EUV ABSORBANCE OF A RESIST FILM FROM ATOMIC SCATTERING FACTORS

QUESTION

A resist film of thickness T and mass density ρ consists of a polymer. Its repeat unit contains nᵢ atoms of element i and has molar mass M. Light of vacuum wavelength λ enters the film at normal incidence. The response of an atom of element i is described by its scattering factor, with absorptive part f₂ᵢ.

(a) Show that the absorption cross section of one atom is σᵢ = 2 rₑ λ f₂ᵢ, where rₑ is the classical electron radius.
(b) Derive the linear absorption coefficient α of the film.
(c) Confirm the result of (b) from the complex refractive index, and identify the approximation that (b) contains.
(d) Derive the fraction of the light absorbed in the film.
(e) Find the share of each element in the absorption, and the condition under which replacing hydrogen by iodine raises α at fixed mass density.
(f) Evaluate the results at 13.5 nm for a model film with the composition of an iodinated polystyrene.

PREMISES AND CONVENTIONS

P1. The light is a monochromatic plane wave of angular frequency ω = 2πc/λ. Complex fields carry the time factor exp(−iωt), and the physical field is the real part.

P2. The atomic response is linear and isotropic. The field is taken as uniform across an atom, and the nucleus as fixed. The atom then acquires a dipole moment p = aE with a complex scalar polarisability a.

P3. The atoms are independent. Each has the response of an isolated atom, whatever its bonds, and is driven by the mean field of the wave at its position.

P4. Work done by the wave on an atom is counted as absorbed. Re-radiated power is left out of the balance.

P5. The film is homogeneous and consists of repeat units; end groups and additives are left out.

P6. Reflection is neglected at both faces of the film, and no light enters from the substrate side.

P7. In the energy balance of part (b), the intensity and the field amplitude in the film are related as in vacuum. Part (c) shows what this premise amounts to.

SI units are used. The elementary charge is e, the electron mass is m, and

   rₑ = e²/(4π ε₀ m c²).

The coefficient α is defined with the natural exponential: the intensity falls as exp(−αz) with depth z.

SOLUTION TO (a): CROSS SECTION OF ONE ATOM

Step 1. Definition of the scattering factor.

A free electron at position x obeys m d²x/dt² = −eE. With the time factor exp(−iωt), the second derivative gives −ω²x, so x = eE/(mω²). Its dipole moment is

   p_free = −e x = −e²E/(mω²).

The scattering factor f of an atom is the ratio of the atom's dipole moment to p_free:

   p = −[e²/(mω²)] f E,   f = f₁ − i f₂.

A free electron therefore has f = 1. The minus sign before i f₂ belongs to the time factor exp(−iωt). With exp(+iωt) all complex amplitudes are conjugated, and the same f₂ appears in f₁ + i f₂.

Writing a = a′ + i a″ and comparing with p = aE gives

   a′ = −e² f₁/(mω²),   a″ = e² f₂/(mω²).

Step 2. Power taken up by the atom.

Let the field at the atom be E(t) = E₀ cos ωt with real E₀. The real part of a E₀ exp(−iωt) is

   p(t) = E₀ (a′ cos ωt + a″ sin ωt).

The electric force does work on the moving charges at the rate E dp/dt, because the field is uniform across the atom. The magnetic force is perpendicular to the velocity and does no work. Hence

   E dp/dt = ω E₀² (−a′ cos ωt sin ωt + a″ cos² ωt).

Over one period the average of cos ωt sin ωt is zero and that of cos² ωt is 1/2. The mean absorbed power is

   P = ½ ω a″ E₀² = e² f₂ E₀²/(2mω).

The in-phase part a′ has dropped out. Absorption requires P > 0, hence f₂ > 0.

Step 3. Check of sign and factor with a damped oscillator.

Take one bound electron with resonance frequency ω₀ and damping rate γ:

   m (d²x/dt² + γ dx/dt + ω₀² x) = −eE.

For the time factor exp(−iωt) the solution is

   x = eE/[m(ω² − ω₀² + iγω)].

Since p = −ex, the definition in step 1 gives

   f = ω²/(ω² − ω₀² + iγω),
   f₂ = γω³/[(ω² − ω₀²)² + γ²ω²].

This f₂ is positive for γ > 0. The damping force consumes the mean power mγ⟨(dx/dt)²⟩ = ½ mγω²|x|². Inserting |x|² gives

   ½ mγω²|x|² = e²γω²E₀²/{2m[(ω² − ω₀²)² + γ²ω²]} = e² f₂E₀²/(2mω),

which is the P of step 2. The work done by the field equals the energy lost to damping.

Step 4. Division by the intensity.

The mean intensity of a plane wave in vacuum is I = ½ ε₀ c E₀². The absorption cross section is the absorbed power per unit incident intensity:

   σ = P/I = e² f₂/(ε₀ m c ω).

From the definition of rₑ, e²/(ε₀m) = 4π rₑ c². Therefore

   σ = 4π rₑ c f₂/ω.

Inserting ω = 2πc/λ gives, for element i,

   σᵢ = 2 rₑ λ f₂ᵢ.   (1)

The factors rₑ and λ are lengths and f₂ᵢ is a pure number, so σᵢ is an area. The value of f₂ᵢ must belong to the wavelength used, since f depends on ω.

SOLUTION TO (b): ABSORPTION COEFFICIENT OF THE FILM

Step 5. Number densities.

A volume V of film has mass ρV. It contains the amount ρV/M of repeat units, which is ρV N_A/M units in number, where N_A is the Avogadro constant. The number density of repeat units is

   N = ρ N_A/M.   (2)

Each unit contributes nᵢ atoms of element i, so the number density of that element is Nᵢ = nᵢN.

Step 6. Energy balance of a thin layer.

Consider a layer of area S between depths z and z + dz. It contains NᵢS dz atoms of element i. By P3 and P7 each of them absorbs the power σᵢI(z), and the powers add because the atoms are independent. The power entering minus the power leaving equals the power absorbed:

   S [I(z) − I(z + dz)] = S dz I(z) Σᵢ Nᵢσᵢ.

Dividing by S dz and letting dz tend to zero gives

   dI/dz = −αI,   α = Σᵢ Nᵢσᵢ.

Step 7. Insertion of the atomic data.

With Nᵢ = nᵢρN_A/M and equation (1),

   α = (ρN_A/M) Σᵢ nᵢσᵢ = (2 rₑ λ ρ N_A/M) Σᵢ nᵢ f₂ᵢ.   (3)

The factor ρN_A/M is an inverse volume and σᵢ is an area, so α is an inverse length.

The result does not depend on the choice of repeat unit. If two adjacent units are counted as one, M and every nᵢ double, and the ratio Σᵢ nᵢf₂ᵢ/M is unchanged.

SOLUTION TO (c): CONFIRMATION FROM THE REFRACTIVE INDEX

Step 8. The index in terms of the scattering factors.

The dipole moment per unit volume is Σᵢ NᵢaᵢE. In a non-magnetic medium, a transverse plane wave has wavenumber ηω/c, where the complex refractive index η satisfies

   η² = 1 + Σᵢ Nᵢaᵢ/ε₀.

From step 1 and the definition of rₑ,

   aᵢ/ε₀ = −[e²/(ε₀mω²)] fᵢ = −(4π rₑ c²/ω²) fᵢ = −(rₑλ²/π) fᵢ,

where the last form uses c/ω = λ/(2π). Hence

   η² = 1 − (rₑλ²/π) Σᵢ Nᵢ (f₁ᵢ − i f₂ᵢ).   (4)

Step 9. Expansion to first order in the number densities.

For a small quantity u, √(1 + u) = 1 + u/2 to first order. The root that tends to 1 as the densities vanish describes the forward wave. Writing η = 1 − δ + iβ, equation (4) gives

   δ = (rₑλ²/2π) Σᵢ Nᵢf₁ᵢ,
   β = (rₑλ²/2π) Σᵢ Nᵢf₂ᵢ.

Step 10. Decay of the intensity.

The spatial factor of the field is exp(iηωz/c). Its modulus is exp(−βωz/c). The intensity is proportional to the squared modulus and falls as exp(−2βωz/c). Therefore

   α = 2βω/c = 4πβ/λ = 2 rₑ λ Σᵢ Nᵢf₂ᵢ.

This is equation (3), obtained from the wave instead of the energy balance.

Step 11. The approximation contained in (b).

Let η = η′ + iη″ without expansion. The imaginary part of η² is 2η′η″, so equation (4) gives

   2η′η″ = (rₑλ²/π) Σᵢ Nᵢf₂ᵢ.

The decay coefficient is 4πη″/λ, which becomes

   4πη″/λ = (2 rₑ λ/η′) Σᵢ Nᵢf₂ᵢ.

It differs from equation (3) by the factor 1/η′. Premise P7 therefore amounts to setting η′ = 1 in this factor. Equation (3) is the part of the decay coefficient that is linear in the number densities.

SOLUTION TO (d): ABSORBED FRACTION

Step 12. Integration over depth.

By P6 the intensity just inside the entrance face equals the incident intensity I₀. Equation dI/dz = −αI implies

   d[I exp(αz)]/dz = exp(αz)(dI/dz + αI) = 0.

Thus I exp(αz) keeps its value I₀ from z = 0, and

   I(z) = I₀ exp(−αz).

At the exit face the transmitted fraction is exp(−αT). With reflection neglected, the remainder has been absorbed:

   A = 1 − exp(−αT).   (5)

The same result follows by adding up the power absorbed per unit volume, αI(z):

   (1/I₀) ∫₀ᵀ αI₀ exp(−αz) dz = 1 − exp(−αT).

Step 13. Related quantities.

The decadic absorbance is the base-10 logarithm of incident over transmitted intensity:

   log₁₀(I₀/I(T)) = αT/ln 10.

It must be distinguished from the absorbed fraction A and from the natural exponent αT.

The power absorbed per unit volume at the exit face, divided by that at the entrance face, is exp(−αT) = 1 − A. From the entrance face to the exit face, the power absorbed per unit volume therefore drops by the fraction A of its value at the entrance face.

Solving equation (5) for the thickness gives T = −ln(1 − A)/α. Half of the light is absorbed at the thickness T½ = (ln 2)/α.

SOLUTION TO (e): SHARES OF THE ELEMENTS AND EFFECT OF IODINATION

Step 14. Shares.

In a layer dz, element i absorbs the power NᵢσᵢI dz per unit area, out of a total αI dz. The ratio is

   wᵢ = Nᵢσᵢ/α = nᵢf₂ᵢ/Σⱼ nⱼf₂ⱼ.   (6)

The density, the wavelength prefactor and the intensity have cancelled. Since wᵢ is the same at every depth, element i absorbs the fraction wᵢA of the incident light in the whole film. The shares add up to 1.

Step 15. Replacement of one hydrogen atom by iodine.

Let the unsubstituted repeat unit have F = Σᵢ nᵢf₂ᵢ and molar mass M₀. Replacing one H by I changes these to F + Δf and M₀ + ΔM, where

   Δf = f₂(I) − f₂(H),   ΔM = M(I) − M(H) > 0.

At fixed ρ and λ, equation (3) makes α proportional to F/M₀ before the replacement and to (F + Δf)/(M₀ + ΔM) after it. The difference of the two ratios is

   (F + Δf)/(M₀ + ΔM) − F/M₀ = (M₀Δf − FΔM)/[M₀(M₀ + ΔM)].

The denominator is positive. The replacement thus raises α when

   Δf/ΔM > F/M₀.   (7)

A larger f₂ of the new atom is not sufficient by itself: at fixed mass density, the heavier unit also lowers the number of units per volume. The gain in f₂ per added mass must exceed the f₂ per mass of the original unit.

SOLUTION TO (f): NUMERICAL ILLUSTRATION

Step 16. Data of the model film.

The repeat unit is C₈H₇I, a styrene unit C₈H₈ with one ring hydrogen replaced by iodine. The given conditions are λ = 13.5 nm and T = 40 nm. The atomic masses are 12.011 amu for C, 1.008 amu for H and 126.904 amu for I.

The mass density ρ = 1.8 g/cm³ is an assumed parameter. The scattering factors at this wavelength are also assumed parameters: f₂(C) = 0.6, f₂(H) = 0.05 and f₂(I) = 18. The results below are therefore those of the model film. Printed values are rounded; the calculation carries the unrounded ones.

Step 17. Number density of repeat units.

The molar mass is

   M = N_A (8 m_C + 7 m_H + m_I) = 230.0 g/mol.

Equation (2) gives

   N = ρN_A/M = 4.71 × 10²¹ cm⁻³.

Step 18. Atomic cross sections.

The classical electron radius is rₑ = 2.818 × 10⁻¹⁵ m. Equation (1) gives

   σ(C) = 4.57 × 10⁻¹⁹ cm²,
   σ(H) = 3.80 × 10⁻²⁰ cm²,
   σ(I) = 1.37 × 10⁻¹⁷ cm².

The sum over the repeat unit is

   8σ(C) + 7σ(H) + σ(I) = 1.76 × 10⁻¹⁷ cm².

Step 19. Absorption coefficient and absorbed fraction.

Multiplying the sum by N gives

   α = 8.30 µm⁻¹.

For the given thickness, αT = 0.332. The decadic absorbance is 0.144, and equation (5) gives

   A = 1 − exp(−αT) = 0.282.

The film absorbs 28.2 % of the incident light and transmits 71.8 %. The thickness that absorbs half of the light is T½ = 83.5 nm.

Step 20. Shares and effect of iodination.

Equation (6) gives the shares

   w(C) = 0.207,   w(H) = 0.0151,   w(I) = 0.778.

One iodine atom per repeat unit thus accounts for more than half of the absorption in the model film.

For comparison, take the unsubstituted unit C₈H₈ at the same assumed density and with the same assumed scattering factors. The two sides of condition (7) are

   Δf/ΔM = 0.143 mol/g,
   F/M₀ = 0.0499 mol/g.

The condition is met. The ratio of the absorption coefficients, iodinated to unsubstituted, is 2.02. The unsubstituted model film of the same thickness absorbs 15.2 % of the light, against 28.2 % for the iodinated one.

The iodinated film absorbs more than the unsubstituted one at every nonzero thickness, and it reaches half absorption at 83.5 nm instead of 168 nm. The curves show the absorbed fraction A from equation (5) against the thickness T for the two model films, with λ = 13.5 nm, ρ = 1.8 g/cm³ and the assumed scattering factors held fixed.

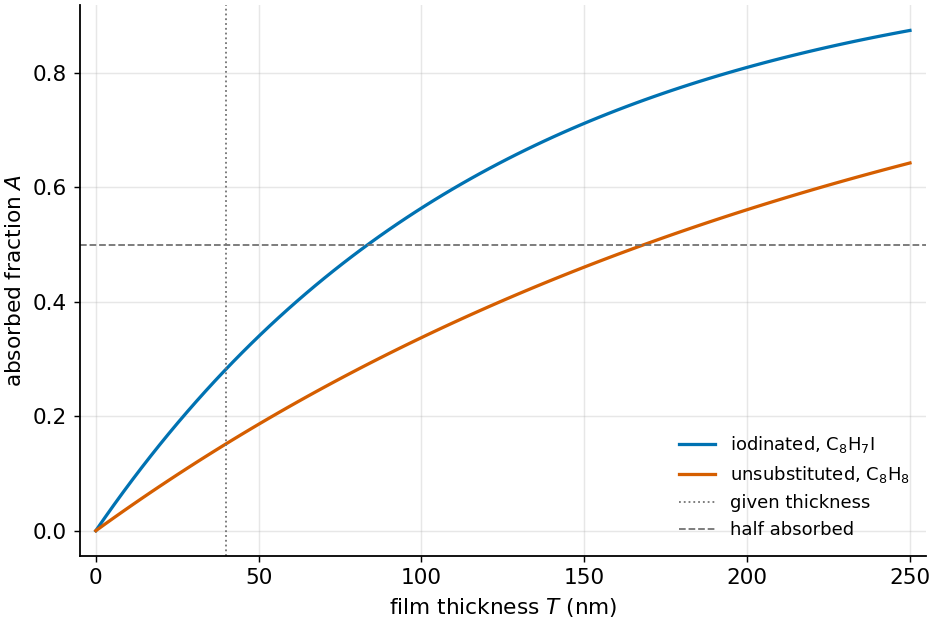

